# First explosion limit of hydrogen and oxygen in a tube with an absorbing wall

In a hot mixture of hydrogen and oxygen, one hydrogen atom can produce three. A tube wall that removes hydrogen atoms competes with this multiplication. The first explosion limit is the pressure at which multiplication overtakes removal, so that a small number of chain carriers grows instead of dying out. For a long tube of radius $R$ the condition for growth is

$$2k_b[\mathrm{O_2}] > D\left(\frac{j_{01}}{R}\right)^2 ,$$

where $k_b$ is the rate constant of the branching reaction, $D$ the diffusion coefficient of H atoms in the mixture, and $j_{01}=$ 2.4048 the first zero of the Bessel function $J_0$. The critical pressure then varies as $1/R$ at fixed temperature and composition.

## Premises and conventions

Square brackets and the letter $n$ denote number densities. The total gas density is $N=p/(k_BT)$, and $x$ is the mole fraction of oxygen, so $[\mathrm{O_2}]=xN$.

1. The gas is ideal, with uniform temperature and composition. The carriers are so dilute that $[\mathrm{H_2}]$, $[\mathrm{O_2}]$ and $T$ stay constant while the fate of the carriers is decided.
2. Three reactions carry the chain:
   - $\mathrm{H+O_2\to OH+O}$, with rate constant $k_b$
   - $\mathrm{O+H_2\to OH+H}$, with rate constant $k_2$
   - $\mathrm{OH+H_2\to H_2O+H}$, with rate constant $k_3$

   Reverse reactions and reactions between carriers are left out. So is loss of H in the gas, until step 7.
3. O and OH react where they are formed. H atoms diffuse.
4. The tube is long and the densities depend on the radius $r$ and the time $t$. The H density is finite on the axis and zero at the wall, $n_H(R,t)=0$. Step 6 replaces this wall condition by a kinetic one.
5. Diffusion is governed by binary collisions in a dilute gas. At fixed temperature and composition this gives $D=D_0p_0/p$, where $D_0$ is the value at a reference pressure $p_0$.

## Step 1: the carrier balance

Define the rates per carrier

$$b=k_b[\mathrm{O_2}],\qquad u=k_2[\mathrm{H_2}],\qquad v=k_3[\mathrm{H_2}].$$

Counting what each reaction consumes and produces gives

$$\begin{aligned}
\partial_t n_H &= D\nabla^2 n_H-b\,n_H+u\,n_O+v\,n_{OH},\\
\partial_t n_O &= b\,n_H-u\,n_O,\\
\partial_t n_{OH} &= b\,n_H+u\,n_O-v\,n_{OH}.
\end{aligned}$$

The origin of the factor 2 in the limit becomes visible when each carrier is weighted by the number of H atoms it eventually yields. An OH yields one H. An O yields one H directly and one more through the OH it forms, hence two. Adding the first equation, twice the second and the third gives

$$\partial_t\left(n_H+2n_O+n_{OH}\right)=D\nabla^2n_H+2b\,n_H .$$

The terms in $u$ and $v$ cancel. The same count follows from adding the first reaction, the second, and the third taken twice:

$$\mathrm{H+O_2+3H_2\to 3H+2H_2O}.$$

One H atom is spent and three appear, a net gain of two.

## Step 2: diffusion in radial modes

For a function of $r$, the Laplacian is $\nabla^2 f=\frac1r\frac{d}{dr}\left(r\frac{df}{dr}\right)$. Its modes satisfy $\nabla^2f=-\kappa^2f$. The solution that is finite on the axis is $f=J_0(\kappa r)$, and the wall condition demands $J_0(\kappa R)=0$. Thus

$$\kappa_m=\frac{j_{0m}}{R},\qquad m=1,2,\dots$$

where $j_{0m}$ are the positive zeros of $J_0$ in ascending order.

Project each density on mode $m$:

$$a_i(t)=\int_0^R n_i(r,t)\,J_0(\kappa_mr)\,r\,dr,\qquad i=H,O,OH.$$

Two integrations by parts move the Laplacian from $n_H$ to the mode. The boundary term is $\left[r\left(f\,\partial_rn_H-n_H\,\partial_rf\right)\right]_0^R$. It vanishes on the axis because of the factor $r$, and at the wall because $f$ and $n_H$ are both zero there. Hence $D\nabla^2n_H$ contributes $-w\,a_H$, with the wall loss rate

$$w=D\kappa_m^2 .$$

The projections of each mode obey their own linear system:

$$\frac{d}{dt}\begin{pmatrix}a_H\\a_O\\a_{OH}\end{pmatrix}=
\begin{pmatrix}-b-w&u&v\\ b&-u&0\\ b&u&-v\end{pmatrix}
\begin{pmatrix}a_H\\a_O\\a_{OH}\end{pmatrix}.$$

The functions $J_0(\kappa_mr)$ form a complete set for square-integrable radial functions on the disc, so the projections determine the densities.

## Step 3: the sign of the growth rate

Look for a weighted sum $S=a_H+\alpha a_O+\beta a_{OH}$ that obeys $dS/dt=\lambda S$. Comparing the coefficients of $a_{OH}$, $a_O$ and $a_H$ in turn gives

$$\beta=\frac{v}{\lambda+v},\qquad
\alpha=\frac{u(1+\beta)}{\lambda+u},\qquad
\lambda+w+b=b(\alpha+\beta).$$

The last relation, with $\alpha$ and $\beta$ inserted, is the equation for the growth rate:

$$\lambda+w+b=b\left[\frac{u}{\lambda+u}\left(1+\frac{v}{\lambda+v}\right)+\frac{v}{\lambda+v}\right].$$

**Case $2b>w$.** At $\lambda=0$ the left side is $w+b$ and the right side is $3b$, which is larger. As $\lambda$ increases from zero, the left side rises without bound and the right side falls towards zero. They cross at one positive $\lambda$. The weights $\alpha$ and $\beta$ are then positive.

In the lowest mode, $J_0(\kappa_1r)$ is positive for $r<R$. Any initial distribution of carriers therefore has $S(0)>0$, and $S$ grows as $e^{\lambda t}$.

**Case $2b<w$.** Suppose that an eigenvalue $\lambda$, real or complex, had a real part that is zero or positive. Then $|u/(\lambda+u)|\le1$ and $|v/(\lambda+v)|\le1$, so the right side has modulus at most $3b$. The left side has modulus at least $w+b$. Together these demand $w\le2b$, contrary to the assumption. All eigenvalues have negative real parts, and the mode decays.

The sign of $2b-w$ thus decides the fate of each mode. The rate constants $k_2$ and $k_3$ affect how fast carriers grow or decay, but not where growth begins. No steady-state assumption for O and OH was needed.

Since $w=D\kappa_m^2$ increases with $m$, the lowest mode is the first to grow. Setting $m=1$ gives the condition

$$2k_b[\mathrm{O_2}]>D\left(\frac{j_{01}}{R}\right)^2 .$$

## Step 4: the critical pressure

Insert $[\mathrm{O_2}]=xp/(k_BT)$ and $D=D_0p_0/p$:

$$\frac{2k_bx\,p}{k_BT}>\frac{D_0p_0}{p}\,\frac{j_{01}^2}{R^2}.$$

Multiplication by the positive pressure $p$ collects the pressure dependence in $p^2$. One factor comes from the oxygen density, the other from slower diffusion. Growth occurs for $p>p_c$, with

$$\boxed{\,p_c=\frac{j_{01}}{R}\sqrt{\frac{D_0p_0\,k_BT}{2k_bx}}\,}$$

## Step 5: the scaling with radius

At fixed temperature and composition, everything under the square root is constant. Therefore

$$p_cR=\text{constant},\qquad p_c\propto\frac1R .$$

Halving the radius doubles the critical pressure. The wall loss rate at fixed pressure becomes four times as large, and doubling the pressure restores the balance: it doubles the branching rate and halves the diffusion coefficient.

## Step 6: a wall that absorbs a fraction of the impacts

Let a fraction $\gamma$ of the H atoms that strike the wall be removed, with $0<\gamma\le1$, and let the rest return to the gas. Close to the wall, take the velocity distribution to depend linearly on the cosine of the angle to the wall normal. With mean speed $\bar c$ and net outward flux $J$, the flux of atoms striking the wall is

$$J_+=\frac{n_H\bar c}{4}+\frac J2 .$$

The net flux is the absorbed part, $J=\gamma J_+$. Solving for $J$ and setting it equal to the diffusion flux $-D\,\partial_rn_H$ gives

$$n_H(R)=-\ell\,\partial_rn_H(R),\qquad \ell=\frac{2(2-\gamma)}{\gamma}\,\frac{D}{\bar c}.$$

The boundary term of step 2 still vanishes when $n_H$ and $f$ both satisfy this condition, so steps 2 and 3 carry over with new values of $\kappa$. The lowest mode now obeys

$$J_0(\kappa R)=\ell\kappa\,J_1(\kappa R).$$

At the limit, $\kappa^2=2b/D$. Write $p=y\,p_c$, where $p_c$ remains the value from step 4. Since $b\propto p$ and $D\propto1/p$, this gives $\kappa R=j_{01}y$. Also $\ell/R=\delta/y$, where $\delta$ is the value of $\ell/R$ at $p_c$. The factor $y$ cancels on the right, and the limit lies at the root between 0 and 1 of

$$J_0(j_{01}y)=\delta\,j_{01}\,J_1(j_{01}y).$$

For small $\delta$, expansion about $y=1$ gives $y=1-\delta$ to first order.

The parameter $\delta$ is proportional to $D_0p_0/(\bar c\,p_cR)$, and $p_cR$ is constant. Hence $\delta$ and $y$ do not depend on the radius. The scaling of the limit with $1/R$ survives for any fixed $\gamma$, although the prefactor changes.

## Step 7: loss of H atoms in the gas

Return to zero density at the wall and add the reaction

$$\mathrm{H+O_2+M\to HO_2+M},$$

where M is any molecule of the mixture. Let its rate be $k_t\,n_H[\mathrm{O_2}]N$, with $k_t$ independent of pressure, and count $\mathrm{HO_2}$ as lost to the chain. The loss rate of H becomes $w=D\kappa_1^2+k_txN^2$. Step 3 holds for any positive $w$, so the condition for growth is

$$2k_bxN>D\kappa_1^2+k_txN^2 .$$

Let $N_c=p_c/(k_BT)$ and $N=yN_c$. By the definition of $p_c$, the diffusion term equals $2k_bxN_c/y$. Division by $2k_bxN_c$ and multiplication by $y$ give

$$y^2(1-\varepsilon y)>1,\qquad \varepsilon=\frac{k_tN_c}{2k_b}.$$

The left side has its maximum $4/(27\varepsilon^2)$ at $y=2/(3\varepsilon)$. For $\varepsilon<2/(3\sqrt3)$ there are two positive crossings, and carriers grow at pressures between them. The lower crossing is the first limit, shifted upwards by the added loss.

Since $\varepsilon\propto N_c\propto1/R$, this reaction breaks the simple scaling. It also sets a smallest radius for growth,

$$R_{\min}=\frac{3\sqrt3}{2}\,\varepsilon R ,$$

where $\varepsilon$ is evaluated at the radius $R$. In a narrower tube the carriers decay at every pressure, within these premises.

## Numerical illustration: a narrow hot quartz tube

Consider a mixture of two parts hydrogen and one part oxygen, so $x=1/3$. The quartz enters the model through the wall condition. The kinetic and transport parameters are assumed, so the results belong to this model tube.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 900 K | given |
| Tube radius $R$ | 10 mm | given |
| Reference pressure $p_0$ | 100 kPa | given |
| Mass of an H atom | 1.008 amu | given |
| Diffusion coefficient $D_0$ at $T$ and $p_0$ | 10 cm²/s | assumed |
| Branching constant $k_b$ at $T$ | 3 × 10⁻¹⁴ cm³/s | assumed |
| Three-body constant $k_t$ at $T$ | 2 × 10⁻³² cm⁶/s | assumed |
| Absorbed fraction $\gamma$ | 1 | assumed |

The formula of step 4 gives

$p_c=$ 1.90 kPa.

At this pressure the oxygen density is 5.08 × 10¹⁶ cm⁻³ and the diffusion coefficient is 528 cm²/s. The net branching rate $2k_b[\mathrm{O_2}]$ is 3050 s⁻¹, and the wall loss rate $D(j_{01}/R)^2$ is 3050 s⁻¹. The two balance, as they must at the limit.

**Wall condition.** The mean speed $\bar c=\sqrt{8k_BT/(\pi m_H)}$ is 4350 m/s, which gives $\delta=$ 0.00243. This is less than one hundredth. The kinetic wall condition moves the limit to 1.89 kPa.

**Loss in the gas.** Here $\varepsilon=$ 0.0508, less than one tenth. With zero wall density and this loss included, the first limit lies at 1.95 kPa, and growth ends at an upper pressure of 37.2 kPa. The smallest radius at which carriers can grow is 1.32 mm.

For half the tube radius, the formula of step 4 gives a critical pressure of 3.79 kPa, twice the value found above.

The rates per H atom of net branching, $2k_b[\mathrm{O_2}]$, and of loss, $w=D\kappa_1^2+k_txN^2$, are plotted against pressure for three tube radii, with $T=$ 900 K, $x=1/3$ and zero H density at the wall. For radii of 10 mm and 5 mm, branching exceeds loss between two crossings, and the narrower tube has its first limit at the higher pressure. For 0.5 mm, loss exceeds branching at every pressure shown.

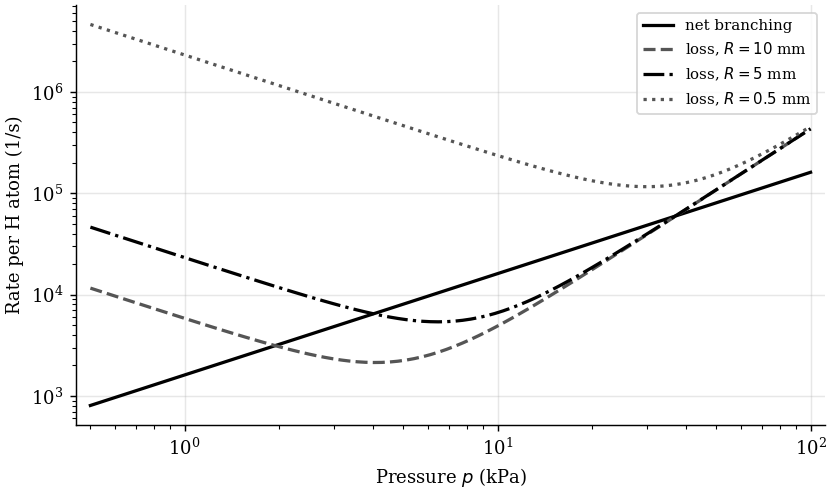

